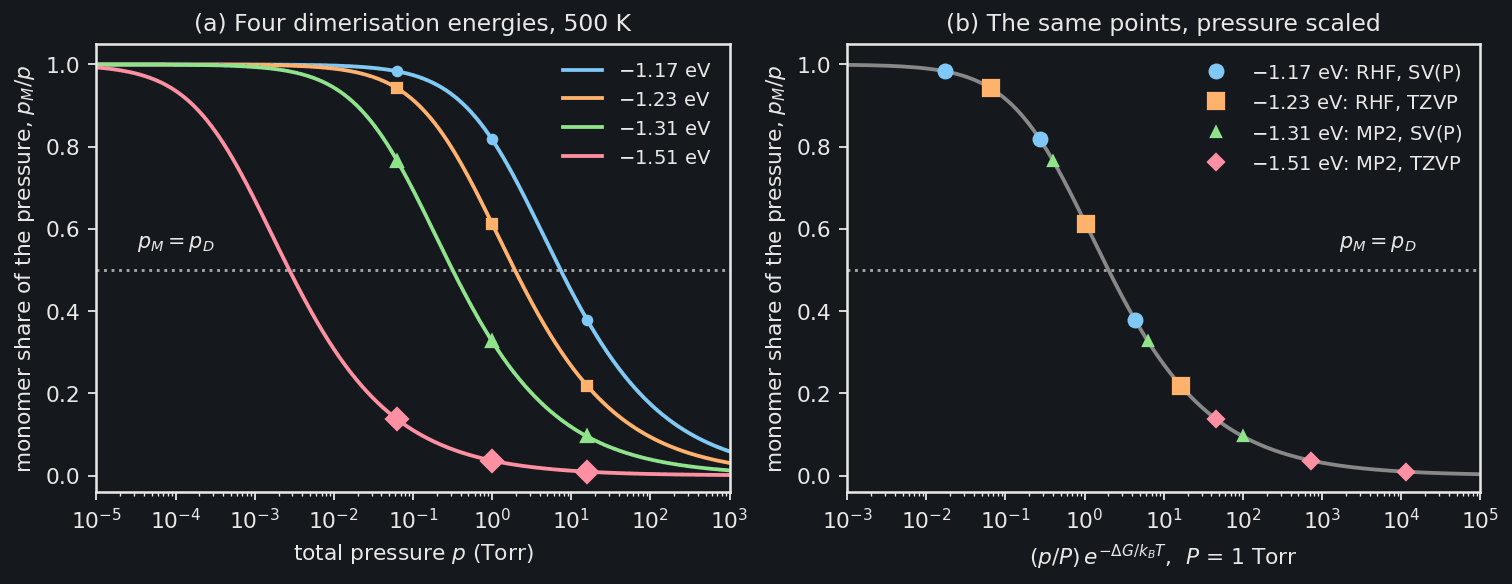

Let AlH₃ (pressure $p_M$) and its dimer Al₂H₆ ($p_D$) form an ideal gas at equilibrium, with total pressure $p=p_M+p_D$. Mass action requires

$$\frac{p_D\,P}{p_M^2}=e^{-\Delta G/k_BT},$$

where $\Delta G$ is the dimerisation free energy with each gas at $P=1$ Torr. Write $x=p_M/p$, so that $p_D=(1-x)p$:

$$\frac{1-x}{x^2}=\frac{p}{P}\,e^{-\Delta G/k_BT}\equiv X.$$

Pressure and energy enter only through $X$, hence the single grey curve in (b). Its dotted-line crossing, $x=\tfrac12$, must lie at $X=2$. Far to the right, $x\approx X^{-1/2}$: a hundredfold rise in $X$ costs only a factor of ten in monomer share, which draws out the tail.

In (a), each curve takes its counterpoise-corrected electronic energy from RHF or MP2 in one of two basis sets; all share one nuclear term, $+1.23$ eV. Changing the energy therefore slides the curve along $\log p$ without reshaping it, by one decade per $k_BT\ln 10\approx0.099$ eV. Count the decades between the pink and green crossings of the dotted line, multiply by this, and you recover their energy difference.

The nuclear term rests on rough frequencies. An error of 0.03 eV there would move all four curves together by a factor of two in pressure, leaving their spacing intact.